\section*{The array and its linear equation}

I take superconducting islands on a $d$-dimensional cubic lattice of spacing $a$, with $N$ islands along each direction, periodic ends and side $L=Na$. The long chain is $d=1$ and the square array is $d=2$. Neighbours are joined by Josephson junctions of critical current $I_c$, and each island is connected to ground through a resistance $R$. I set capacitances and inductances to zero and give the junctions no shunt of their own, so the motion is overdamped and the damping is local. Each resistor is a classical source of Gaussian white noise at temperature $T$, which presupposes relaxation rates small compared with $k_BT/\hbar$. With $e$ the elementary charge and $\hbar\dot\phi_j/2e$ the voltage of island $j$, current conservation reads
\begin{equation}
\frac{\hbar}{2eR}\dot\phi_j=I_c\sum_{k}\sin(\phi_k-\phi_j)+i_j,\qquad
\langle i_j(t)i_l(t')\rangle=\frac{2k_BT}{R}\,\delta_{jl}\,\delta(t-t'),
\end{equation}
where $k$ runs over the neighbours of $j$. The circuit parameters combine into a rate, a reduced temperature and a reduced time,
\begin{equation}
\Gamma=\frac{2eRI_c}{\hbar},\qquad \epsilon=\frac{k_BT}{E_J},\qquad \tau=\Gamma t,\qquad\text{with } E_J=\frac{\hbar I_c}{2e}.
\end{equation}
I start from equal phases, assume $\epsilon\ll1$ and no phase slips, and replace the sine by its argument. The noise in $\dot\phi_j$ has strength $2(2e/\hbar)^2Rk_BT=2\Gamma\epsilon$. For a phase field $h(\mathbf r,t)$ that varies slowly on the scale $a$, this gives the Edwards--Wilkinson equation
\begin{equation}
\partial_th=\nu\nabla^2h+\eta,\qquad
\langle\eta(\mathbf r,t)\eta(\mathbf r',t')\rangle=2D\,\delta^d(\mathbf r-\mathbf r')\,\delta(t-t'),
\end{equation}
with $\nu=\Gamma a^2$ and $D=\Gamma\epsilon a^d$.

I define the width by $W^2=\langle(\phi_j-\bar\phi)^2\rangle$, where $\bar\phi$ is the instantaneous spatial mean and phases are in radians. The orthonormal Fourier modes have wave numbers $q_\mu=2\pi n_\mu/N$ and relax at the rates $\Gamma\lambda_q$, with $\lambda_q=\sum_\mu2(1-\cos q_\mu)$. The variance $v_q$ of a mode obeys $dv_q/d\tau=-2\lambda_qv_q+2\epsilon$ and starts at zero. Subtracting $\bar\phi$ removes the mode $q=0$, so
\begin{equation}\label{eq:sum}
W^2=\frac{\epsilon}{N^d}\sum_{q\ne0}\frac{1-\mathrm e^{-2\lambda_q\tau}}{\lambda_q}.
\end{equation}
The squared phase differences across the $dN^d$ junctions add up to $\sum_q\lambda_qv_q$ on average. The variance per junction therefore rises to $(\epsilon/d)(1-N^{-d})$, and the premise $\epsilon\ll1$ keeps it small however large $W$ becomes.

\section*{Dimensional analysis and the three regimes}

Because the equation is linear, I may give $h$ a unit $H$ of its own. Then $\nu$ has the dimension $\text{length}^2/\text{time}$ and $D$ has $H^2\,\text{length}^d/\text{time}$. The five parameters $\nu,D,L,a,t$ and three units leave two pure numbers:
\begin{equation}
W^2=\frac D\nu L^{2-d}F_d\!\left(u,\frac aL\right),\qquad u=\frac{\nu t}{L^2}=\frac{\tau}{N^2}.
\end{equation}
At short wavelengths the sum \eqref{eq:sum} behaves as $\int d^dk/k^2$, so the limit $a\to0$ exists for $d<2$. In that case $W$ has the Family--Vicsek form $W=L^\alpha\mathcal F(t/L^z)$. A width that is independent of $L$ at small $u$ requires $F_d\propto u^{(2-d)/2}$, that is $W\propto t^\beta$, and
\begin{equation}
\alpha=\frac{2-d}{2},\qquad z=2,\qquad\beta=\frac\alpha z=\frac{2-d}{4}.
\end{equation}

To get amplitudes and corrections I differentiate \eqref{eq:sum}, which makes the sum factorise:
\begin{equation}\label{eq:rate}
\frac{dW^2}{d\tau}=2\epsilon\left[P^d-N^{-d}\right],\qquad
P=\frac1N\sum_{n=0}^{N-1}\mathrm e^{-4\tau[1-\cos(2\pi n/N)]}
=\mathrm e^{-4\tau}\sum_{m=-\infty}^{\infty}\mathrm I_{mN}(4\tau).
\end{equation}
The last form follows from the generating function of the modified Bessel functions $\mathrm I_m$. For $\tau\gg1$ the contributing modes have $q^2\lesssim1/\tau$, and replacing $1-\cos q$ by $q^2/2$ gives $P=\theta(8\pi u)/N$. Here
\begin{equation}\label{eq:theta}
\theta(x)=\sum_{n=-\infty}^{\infty}\mathrm e^{-\pi n^2x}=x^{-1/2}\,\theta(1/x),
\end{equation}
the second equality being Poisson summation. For $1\ll\tau\ll N^2$ this yields $P=(8\pi\tau)^{-1/2}$, which is independent of $L$ as required.

At the shortest times I expand \eqref{eq:sum} and use the mean value $2d$ of $\lambda_q$:
\begin{equation}\label{eq:early}
W^2=2\epsilon\tau\left[1-N^{-d}-2d\,\tau+O(\tau^2)\right].
\end{equation}
The islands first diffuse independently, with $W\propto t^{1/2}$. Their growth rate $2\epsilon$ meets the intermediate rate $2\epsilon(8\pi\tau)^{-d/2}$ at $\tau=1/(8\pi)$. The intermediate rate falls to the size of the subtracted term $2\epsilon N^{-d}$ at $\tau=N^2/(8\pi)$, and saturation follows. In every dimension the two crossovers are thus separated by a factor $N^2$ in time.

\section*{The chain: small and large $u$}

For $d=1$ and $a\to0$, equation \eqref{eq:sum} becomes
\begin{equation}
W^2=\frac{DL}{\nu}f(u),\qquad
f(u)=\frac1{2\pi^2}\sum_{n=1}^\infty\frac{1-\mathrm e^{-8\pi^2n^2u}}{n^2},
\end{equation}
with $DL/\nu=\epsilon N$. For large $u$ I use $\sum n^{-2}=\pi^2/6$ and keep the slowest exponential:
\begin{equation}\label{eq:late}
W^2=\frac{DL}{12\nu}\left[1-\frac6{\pi^2}\mathrm e^{-8\pi^2u}+O\!\left(\mathrm e^{-32\pi^2u}\right)\right].
\end{equation}
For small $u$ I insert \eqref{eq:theta} into $f'(u)=2[\theta(8\pi u)-1]$, which gives $f'=(2\pi u)^{-1/2}(1+2\mathrm e^{-1/8u}+\dots)-2$. Integrating from zero, with an integration by parts for the exponential term, I find
\begin{equation}\label{eq:smallu}
f(u)=\sqrt{\frac{2u}{\pi}}-2u+8\sqrt{\frac2\pi}\,u^{3/2}\,\mathrm e^{-1/(8u)}\left[1+O(u)\right].
\end{equation}
The first term is the growth law
\begin{equation}\label{eq:growth}
W^2=D\sqrt{\frac{2t}{\pi\nu}}.
\end{equation}
The second term contributes $-2Dt/L$, which is minus the variance of the diffusing mean phase. The leading finite-size correction is therefore a power of $u$, of relative size $\sqrt{2\pi u}$.

I locate the crossover where \eqref{eq:growth} reaches the plateau $DL/(12\nu)$:
\begin{equation}
u_\times=\frac{\pi}{288},\qquad t_\times=\frac{\pi L^2}{288\,\nu}.
\end{equation}
At that time the first two terms of \eqref{eq:smallu} put $W^2$ at the fraction $1-\pi/12$ of the plateau, and the full series gives 0.738.

\section*{The chain: finite spacing}

The identity $\sum_{n=1}^{N-1}\sin^{-2}(\pi n/N)=(N^2-1)/3$ gives the plateau on the lattice,
\begin{equation}\label{eq:sat1}
W^2_{\rm sat}=\epsilon\,\frac{N^2-1}{12N}=\frac{DL}{12\nu}\left(1-\frac{a^2}{L^2}\right).
\end{equation}
For $N\gg1$ and $u\ll1$ I keep the term $m=0$ in \eqref{eq:rate}; the other terms produce the exponentially small part of \eqref{eq:smallu}. Since $\mathrm e^{-y}\mathrm I_0(y)$ is the derivative of $y\,\mathrm e^{-y}[\mathrm I_0(y)+\mathrm I_1(y)]$,
\begin{equation}
W^2=2\epsilon\tau\,\mathrm e^{-4\tau}\left[\mathrm I_0(4\tau)+\mathrm I_1(4\tau)\right]-\frac{2\epsilon\tau}{N}.
\end{equation}
At large $y$ the products $\sqrt{2\pi y}\,\mathrm e^{-y}\mathrm I_0$ and $\sqrt{2\pi y}\,\mathrm e^{-y}\mathrm I_1$ behave as $1+1/(8y)$ and $1-3/(8y)$. For $1\ll\tau\ll N^2$ this gives
\begin{equation}\label{eq:mid}
W^2\simeq\epsilon\sqrt{\frac{2\tau}{\pi}}\left[1-\frac1{32\tau}-\frac{\sqrt{2\pi\tau}}{N}\right].
\end{equation}
The leading term crosses the free-diffusion law $2\epsilon\tau$ at $\tau_a=1/(2\pi)$. This time coincides with $\tau_\times=\pi N^2/288$ at $N=12/\pi$, so a regime with $\beta=1/4$ needs $N\gg12/\pi$.

Both corrections in \eqref{eq:mid} lower the width, but they shift the local exponent in opposite directions:
\begin{equation}
\beta_{\rm eff}=\frac{d\ln W}{d\ln t}\simeq\frac14\left[1+\frac1{16\tau}-\frac{\sqrt{2\pi\tau}}{N}\right].
\end{equation}
The exponent passes through $1/4$ where the sum of the two corrections in \eqref{eq:mid} is smallest. That time and the relative deficit $\Delta_*$ of $W^2$ there are
\begin{equation}
\tau_*=\left(\frac{N^2}{512\pi}\right)^{1/3},\qquad
\Delta_*=\frac{3}{32\tau_*}=\frac34\left(\frac{\pi}{N^2}\right)^{1/3}.
\end{equation}
The closest approach to the pure growth law therefore improves as $N^{-2/3}$. Each correction separately stays below a tolerance $r$ in the window
\begin{equation}\label{eq:window}
\frac1{32r}<\tau<\frac{r^2N^2}{2\pi}.
\end{equation}

\section*{The square array and higher dimensions}

For $d=2$ the exponents $\alpha$ and $\beta$ vanish, $D/\nu=\epsilon$, and the spacing cannot be sent to zero. On the infinite lattice \eqref{eq:rate} gives
\begin{equation}
\frac{dW^2}{d\tau}=2\epsilon\,\mathrm e^{-8\tau}\mathrm I_0(4\tau)^2\simeq\frac{\epsilon}{4\pi\tau}\left(1+\frac1{16\tau}\right),
\end{equation}
so that $W^2\simeq(\epsilon/4\pi)[\ln\tau+C-1/(16\tau)]$ at large $\tau$. I fix $C$ with the Laplace transform
\begin{equation}
\int_0^\infty\mathrm e^{-p\tau}\frac{dW^2}{d\tau}\,d\tau
=\frac{4\epsilon}{\pi(p+8)}\,K\!\left(\frac{64}{(p+8)^2}\right),
\end{equation}
where $K(m)$ is the complete elliptic integral with parameter $m$. As $m\to1$, $K\simeq\frac12\ln[16/(1-m)]$, and the transform tends to $(\epsilon/4\pi)\ln(64/p)$ for small $p$. The logarithmic form of $W^2$ gives $(\epsilon/4\pi)(C-\gamma-\ln p)$ for the same quantity, with $\gamma$ Euler's constant. Hence $C=\ln64+\gamma$. Restoring the mean-phase term, I have for $1\ll\tau\ll N^2$
\begin{equation}\label{eq:log}
W^2\simeq\frac{D}{4\pi\nu}\left[\ln\frac{64\,\nu t}{a^2}+\gamma-\frac1{16\tau}-8\pi u\right].
\end{equation}

To reach the plateau I use $x=8\pi u$, in which $dW^2/dx=(\epsilon/4\pi)[\theta(x)^2-1]$. I start at a point $x_0$ with $N^{-2}\ll x_0\ll1$, where the bracket in \eqref{eq:log} is $\ln(8N^2x_0/\pi)+\gamma$. Mapping the interval $x<1$ onto $x>1$ with \eqref{eq:theta} gives, as $x_0\to0$,
\begin{equation}
\int_{x_0}^\infty(\theta^2-1)\,dx=-\ln x_0-1+J,\qquad
J=\int_1^\infty(\theta^2-1)\left(1+\frac1x\right)dx=0.1009.
\end{equation}
The starting point cancels, and for $N\gg1$
\begin{equation}\label{eq:sat2}
W^2_{\rm sat}=\frac{D}{2\pi\nu}\left[\ln\frac La+\frac\kappa2\right],\qquad
\kappa=\gamma+\ln\frac8\pi-1+J=0.6128.
\end{equation}
The four slowest modes leave a deficit $(\epsilon/\pi^2)\,\mathrm e^{-8\pi^2u}$ at late times. The first two terms of \eqref{eq:log} reach the plateau at $u_\times=\mathrm e^{J-1}/(8\pi)=0.0162$. The spacing has dropped out of this crossover, so $z=2$ holds although the width is logarithmic.

For $d>2$ the rate $2\epsilon(8\pi\tau)^{-d/2}$ is integrable at large $\tau$. The width of the infinite lattice then tends to a finite value $W_\infty$, with
\begin{equation}
W^2\simeq W_\infty^2-\frac{4\epsilon\,\tau^{1-d/2}}{(d-2)(8\pi)^{d/2}}.
\end{equation}
The negative exponent $2\beta$ now describes the decay of the correction. Integrating \eqref{eq:rate} numerically for $d=3$ gives $W_\infty^2=0.2527\,\epsilon$.

\section*{Resistance, critical current and temperature}

The resistance enters through $\tau$ and leaves the plateau unchanged. At fixed $t$, small $R$ puts the chain in the regime \eqref{eq:early} and large $R$ puts it in the regime \eqref{eq:late}. In the three successive regimes $W^2$ is proportional to $TRt$, to $T\sqrt{Rt/I_c}$ and to $TN/I_c$. The crossover times scale as $1/(RI_c)$ and $N^2/(RI_c)$, and within the linear equation they are independent of $T$.

To find the temperature correction to the plateau of the chain I restore the sine. I take the equilibrium ensemble with zero winding: the junction phases $\chi_j$ lie in $(-\pi,\pi)$, add up to zero and carry the weight $\prod_j\exp(\epsilon^{-1}\cos\chi_j)$. By permutation symmetry their covariance is $\sigma^2$ on the diagonal and $-\sigma^2/(N-1)$ elsewhere. The linear model has the same structure with $\sigma^2=\epsilon(1-1/N)$, so rescaling \eqref{eq:sat1} gives $W^2_{\rm sat}=\sigma^2(N+1)/12$. For $N\to\infty$ the constraint drops out of the distribution of a single junction, and
\begin{equation}\label{eq:sigma}
\sigma^2=\frac{\int_{-\pi}^{\pi}\chi^2\,\mathrm e^{(\cos\chi)/\epsilon}\,d\chi}{\int_{-\pi}^{\pi}\mathrm e^{(\cos\chi)/\epsilon}\,d\chi}
\simeq\begin{cases}\epsilon\,(1+\epsilon/2), & \epsilon\ll1,\\[2pt] \pi^2/3-2/\epsilon, & \epsilon\gg1.\end{cases}
\end{equation}
The first line comes from the factor $1+\chi^4/(24\epsilon)$ multiplying the Gaussian weight, which adds $(15-3)\epsilon^3/(24\epsilon)$ to the variance. The second comes from the factor $1+(\cos\chi)/\epsilon$ multiplying a flat weight, under which $\chi^2\cos\chi$ averages to $-2$. The leading terms cross at $\epsilon=\pi^2/3$. In this ensemble the nonlinearity changes the amplitude of the plateau and leaves $\alpha=1/2$.

\section*{Numbers for a model array}

I assume the model parameters $I_c=2\ \mu$A, $R=0.1\ \Omega$ and $a=10\ \mu$m, and take $T=4$ K and $N=400$, so that $L=4$ mm. These give $\epsilon=0.0839$, $\Gamma^{-1}=1.65$ ns and $\nu=608\ \mathrm{cm^2/s}$. The fastest rate of the square array, $8\Gamma$, is $0.0093$ times $k_BT/\hbar$, in keeping with the white-noise premise.

The chain leaves free diffusion at $t_a=0.262$ ns and crosses over to saturation at $t_\times=2.87\ \mu$s. The table compares $W^2$ from the mode sum \eqref{eq:sum} with the leading and corrected forms in each regime.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ns) & mode sum & leading term & corrected & expansion\\
\hline
0.05 & $0.004794$ & $0.005099$ & $0.004776$ & \eqref{eq:early}\\
10 & $0.1616$ & $0.1650$ & $0.1616$ & \eqref{eq:mid}\\
1000 & $1.395$ & $1.650$ & $1.395$ & \eqref{eq:mid}\\
6000 & $2.515$ & $2.797$ & $2.516$ & \eqref{eq:late}\\
\hline
\end{tabular}
\end{center}

The closest approach to \eqref{eq:growth} falls at about 7.6 ns, with a deficit of 2.0 percent. For $r=0.05$ the window \eqref{eq:window} runs from 1.03 ns to 105 ns, so it closes more than a decade before $t_\times$. The plateau of the linear model is $W^2_{\rm sat}=2.80$, and the integral \eqref{eq:sigma} raises it by 4.6 percent.

Compared with the leading terms of the three regimes, the mode sum \eqref{eq:sum} for the chain lies lower at all times and rounds off both crossovers. The figure shows $W^2$ against $t$ for $N=400$, $\epsilon=0.0839$ and $\Gamma^{-1}=1.65$ ns, together with the smallest of $2\epsilon\tau$, $\epsilon\sqrt{2\tau/\pi}$ and $\epsilon N/12$, which on logarithmic axes form three straight segments of slopes $1$, $1/2$ and $0$. The gap is widest at the corners $t_a$ and $t_\times$, and at $t_\times$ the sum has reached only the fraction 0.738 of the plateau.

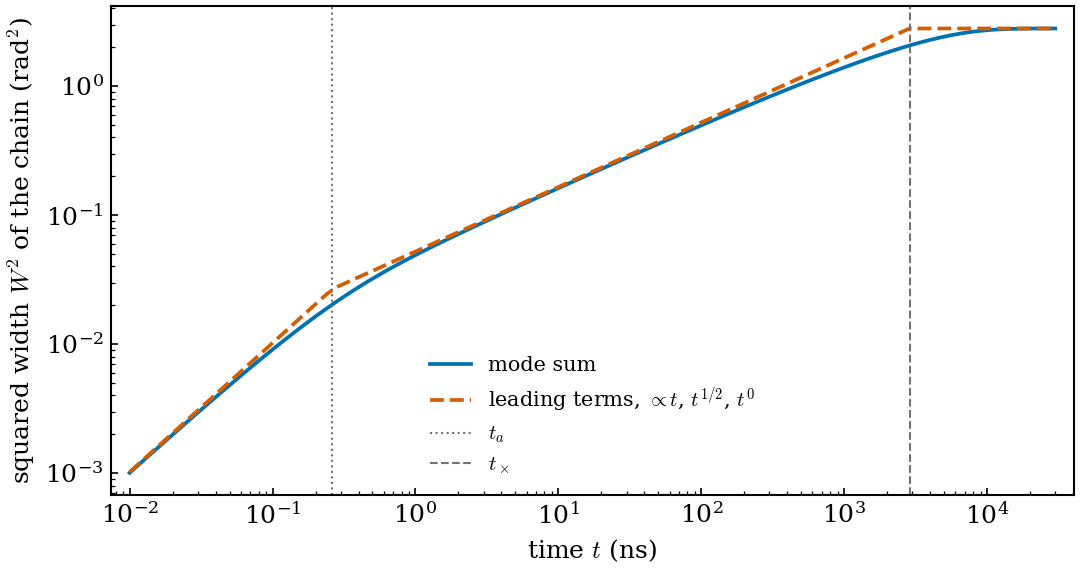

A square array of the same side crosses over at $4.26\ \mu$s and saturates at $W^2_{\rm sat}=0.0841$ according to \eqref{eq:sat2}. In the linear model the phases are Gaussian, so the phase coherence is $\langle\mathrm e^{\mathrm i(\phi_j-\bar\phi)}\rangle=\mathrm e^{-W^2/2}$. Its saturated value is 0.247 for the chain and 0.959 for the square array. It decays with size as $\mathrm e^{-\epsilon N/24}$ in the chain and as $N^{-\epsilon/4\pi}$ in the square array. The plateau reaches $W^2=1$ at $N\simeq12/\epsilon=143$ in the chain, whereas the square array requires $\ln N=2\pi/\epsilon-\kappa/2$, that is $\log_{10}N=32.4$.